# Predicting how well an impedance-field control variate works

A transistor with an HfO₂ gate oxide contains random electron traps. Each run of a device simulator draws one trap configuration and returns the full threshold shift $V$. The linear impedance-field shift $Y$ of the same configuration has a known mean $E[Y]$. From $n$ independent runs, estimate the mean shift by

$$\hat m=\bar V-b\left(\bar Y-E[Y]\right).$$

Here $b$ is fixed before the runs, both variances are finite and nonzero, and bars denote sample means. The bracket has zero mean, so $\hat m$ is unbiased for every such $b$.

**Pause.** Which $b$ gives the least variance?

Expand the variance and complete the square:

$$n\,\mathrm{Var}(\hat m)=(1-\rho^2)\,\mathrm{Var}(V)+(b-b^*)^2\,\mathrm{Var}(Y),\qquad b^*=\frac{\mathrm{Cov}(V,Y)}{\mathrm{Var}(Y)},$$

where $\rho$ is the correlation of $V$ and $Y$. At $b=b^*$ the variance is $F=1-\rho^2$ times that of direct sampling with the same $n$.

## A model that can answer back

The number of traps is Poisson distributed with mean $\lambda=N_tA$, where $A$ is the gate area and $N_t$ counts traps per area through the whole oxide. Each trap holds one electron. Its distance from the gate is $ut$, with $t$ the oxide thickness and $u$ independent and uniform on $[0,1]$.

Spread each charge laterally over $A$ and hold the silicon charge at threshold fixed. The gate voltage must then rise by $qut/(\varepsilon_r\varepsilon_0A)$ per trap, so

$$Y=s\sum_i u_i,\qquad s=\frac{qt}{\varepsilon_r\varepsilon_0A}.$$

Let the full simulation respond as $V=Y+\gamma Y^2$, with $\gamma$ an assumed curvature. Define $a=\gamma s$.

**Pause.** Which part of $V$ can the control not remove?

The cumulants of $Y$ follow from $\ln E[e^{\theta Y}]=\lambda(E[e^{\theta su}]-1)$:

$$\kappa_m=\lambda s^mE[u^m]=\frac{\lambda s^m}{m+1}.$$

With $X=Y-\kappa_1$, the response is a constant plus $(1+2\gamma\kappa_1)X+\gamma X^2$. Since $E[X^3]=\kappa_3$ and $\mathrm{Var}(X^2)=\kappa_4+2\kappa_2^2$,

$$b^*=1+2\gamma\kappa_1+\gamma\frac{\kappa_3}{\kappa_2}=1+a\left(\lambda+\tfrac34\right).$$

What remains is the part of $\gamma X^2$ uncorrelated with $X$. Its variance is

$$\gamma^2\left(\kappa_4+2\kappa_2^2-\frac{\kappa_3^2}{\kappa_2}\right)=r\,\kappa_2,\qquad r=a^2\left(\frac{2\lambda}{3}+\frac{3}{80}\right).$$

Therefore

$$F=\frac{r}{b^{*2}+r},\qquad \mathrm{SE}=s\sqrt{\frac{\lambda r}{3n}},$$

where SE is the standard error of $\hat m$ at $b=b^*$.

## The starting device

The square gate has side 20 nm, the oxide is 4 nm thick, and there are 200 runs. The assumed parameters are $\varepsilon_r=$ 20, $N_t=$ 10¹² cm⁻² and $\gamma=$ 5 V⁻¹. All results below belong to this model.

They give $\lambda=$ 4, $s=$ 9.05 mV and $a=$ 0.0452. The mean full shift is $E[V]=\kappa_1+\gamma(\kappa_1^2+\kappa_2)=$ 20.3 mV. Direct sampling has a standard error of 0.899 mV; the control reduces it to 0.0550 mV, with $F=$ 0.00374.

In the starting device and in the first three changes below, $r$ is less than one hundredth of $b^{*2}$. This permits the quick estimate $F\approx r/b^{*2}$. In those changes, $b$ is reset to the new $b^*$ and $E[Y]=\lambda s/2$ is recalculated.

## Change 1: double the trap density

**Predict:** does $F$ rise or fall, and does it double?

*Reasoning.* Doubling $\lambda$ leaves $a$ fixed and nearly doubles $r$, because $2\lambda/3$ dominates $3/80$. But $b^*$ also rises: the mean shift moves the device to a steeper part of its response. $F$ should therefore rise by less than a factor of two. Taking $r$ as doubled gives the estimate $2(b^*_{\rm old}/b^*_{\rm new})^2=$ 1.52.

*Calculation.* $F$ becomes 0.00561, a factor of 1.50 higher. The standard error with control grows by a factor of 1.99.

**Pause.** Would further increases in density keep raising $F$?

For $\gamma>0$, differentiating $r/b^{*2}$ with respect to $\lambda$ shows that $F$ rises while

$$\lambda<\frac1a+\frac{51}{80}.$$

Here the turning point is $\lambda=$ 22.7. Beyond it, the growth of $b^{*2}$ wins and $F$ falls, although the standard error with control continues to grow.

The variance ratio $F$ climbs steeply at small $\lambda$ but falls only slowly beyond its maximum. The curve shows $F$ as the trap density changes $\lambda$, with $b$ reset to $b^*$ at every point and the gate side held at 20 nm, the oxide thickness at 4 nm, $\varepsilon_r$ at 20 and $\gamma$ at 5 V⁻¹. The marked lines show that the starting device lies well on the rising side.

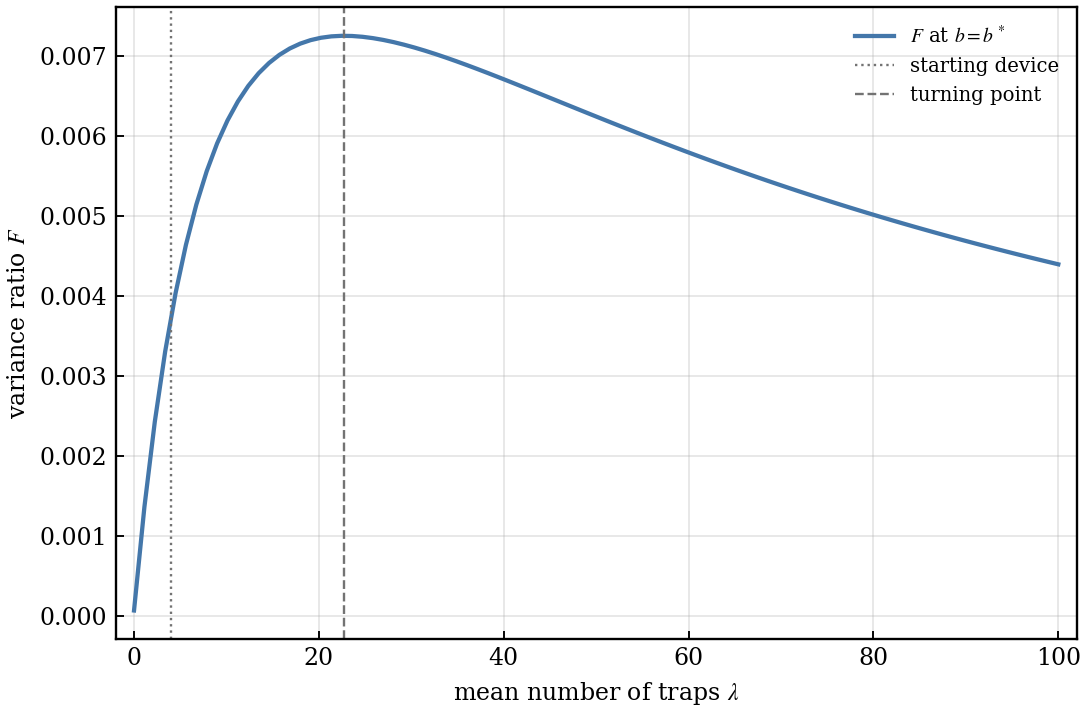

## Change 2: double the gate side

Keep the original trap density, so the area becomes four times as large.

**Predict:** there are four times as many traps. Does the control work worse?

*Reasoning.* Each trap now shifts the threshold by one quarter as much. The product $a\lambda$ stays fixed, so $b^*$ hardly moves. The dominant part of $r$ scales as $a^2\lambda$, hence as $1/A$. $F$ should fall to about one quarter: more traps, each with a weaker effect, leave smaller relative fluctuations for the curvature to act on.

*Calculation.* $F$ becomes 9.67 × 10⁻⁴, which is 0.259 times its starting value. The standard error with control is multiplied by 0.249.

## Change 3: reverse the curvature

Return to the starting device and replace $\gamma$ by $-\gamma$.

**Predict:** what happens to $F$, and what happens to the standard error with control?

*Reasoning.* The residual depends on $\gamma^2$, so the standard error with control stays the same. The slope $b^*$ drops below one, however, which makes direct sampling less noisy. $F$ must rise because its denominator shrinks. The estimate for its increase is $(b^*_{\rm old}/b^*_{\rm new})^2=$ 2.39.

*Calculation.* $F$ becomes 0.00890, a factor of 2.38 higher. The direct standard error falls from 0.899 to 0.583 mV, while the controlled one remains 0.0550 mV. A larger $F$ here means a smaller advantage over direct sampling, with no loss of precision.

## Change 4: forget to update the coefficient

Keep the reversed curvature, but use the starting device's $b^*$.

**Predict:** is the estimate biased, noisier, or both?

*Reasoning.* It is unbiased, since $b$ is still fixed and $E[Y]$ is correct. The completed square adds $(\Delta b)^2\kappa_2$ to the residual $r\kappa_2$, where $\Delta b=2a(\lambda+3/4)=$ 0.430. Its square far exceeds $r=$ 0.00553, so the noise must rise strongly.

*Calculation.* The variance grows by the factor $1+(\Delta b)^2/r=$ 34.4, and the standard error becomes 0.322 mV. The variance is still 0.306 times that of direct sampling, so even this outdated coefficient helps.

## Check your predictions

The last column gives the variance with control divided by the direct variance for the same device.

| Case | $b$ used | Standard error with control (mV) | Variance ratio |
|---|---:|---:|---:|
| Starting device | 1.21 | 0.0550 | 0.00374 |
| Double density | 1.40 | 0.110 | 0.00561 |
| Double gate side | 1.19 | 0.0137 | 9.67 × 10⁻⁴ |
| Reverse curvature | 0.785 | 0.0550 | 0.00890 |
| Reversed, old $b$ | 1.21 | 0.322 | 0.306 |

To predict a new change, ask two questions: how does it alter the residual $r\kappa_2$, and how does it alter the linear part $b^{*2}\kappa_2$? At the optimal coefficient, the first sets the precision for a given $n$, and the two together set the gain over direct sampling.